# Does cancelling the spike leave less to correct everywhere?

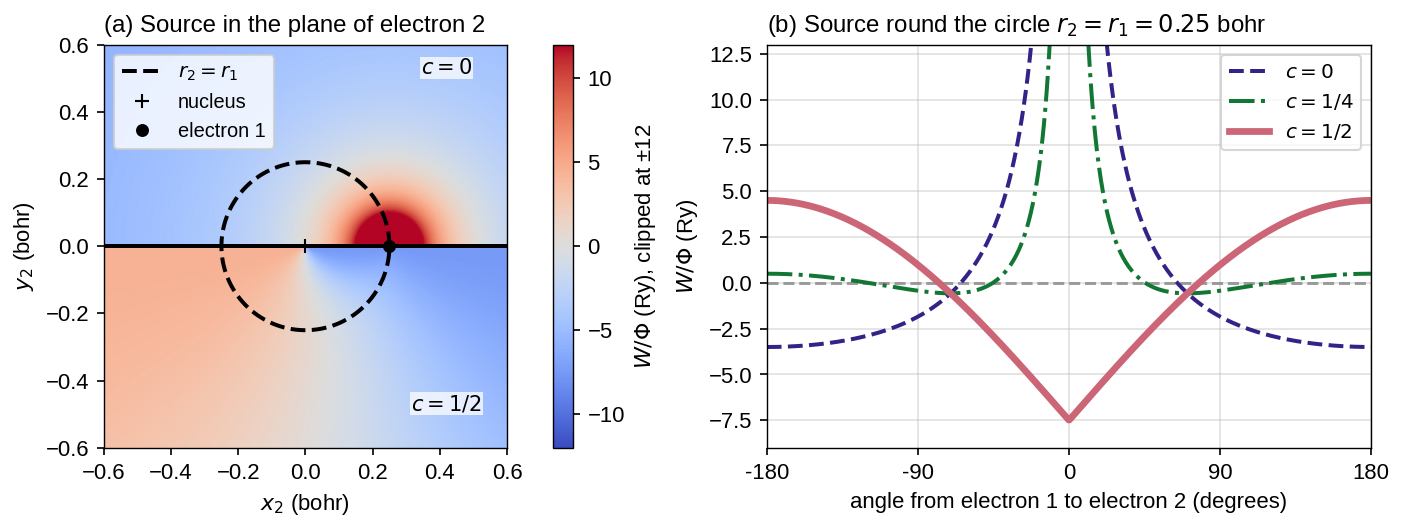

**The claim:** "Adding $\tfrac12 r_{12}\Phi$ cancels the infinite repulsion where two electrons meet, so it leaves less to correct at every angle."

Here $\Phi$ is the product of two hydrogen-like 1s functions for C⁴⁺, and $r_{12}$ is the distance between the electrons. The plotted $W/\Phi$ is the source that the rest of the first-order wave function must still answer after $c\,r_{12}\Phi$ has been added, with $c$ in bohr⁻¹. The closer it is to zero, the better.

## The far side of the circle

In panel (b), go to 180°, where the electrons sit on opposite sides of the nucleus. The salmon curve ($c=1/2$) lies farther from zero than the dark blue one ($c=0$), where nothing was added. The claim fails here.

The two curves also have opposite signs. Average your two readings and you land on the green curve, because $W$ is linear in $c$ and $1/4$ is midway between $0$ and $1/2$. On the far side this averaging nearly cancels the source. At 0° it can't help: half an infinite spike is still infinite.

So each choice wins somewhere on this circle:

- **$c=1/2$** near 0°, where only a finite kink remains
- **$c=0$** in a narrow window around ±65°, where its curve passes through zero
- **$c=1/4$** over most of the far side

## Which one to choose?

The energy depends on all positions, not just this circle. Expand the remaining correction in Legendre polynomials of the angle, up to degree $L$. With $L=0$ alone, $c=0$ gives the smaller error in the second-order energy: 0.065 Ry against 0.079 Ry for $c=1/2$. To get within $10^{-5}$ Ry, however, $c=0$ needs $L=22$ and $c=1/2$ only $L=4$. High degrees are needed to build sharp features, and a broad hump, even a tall one, needs few.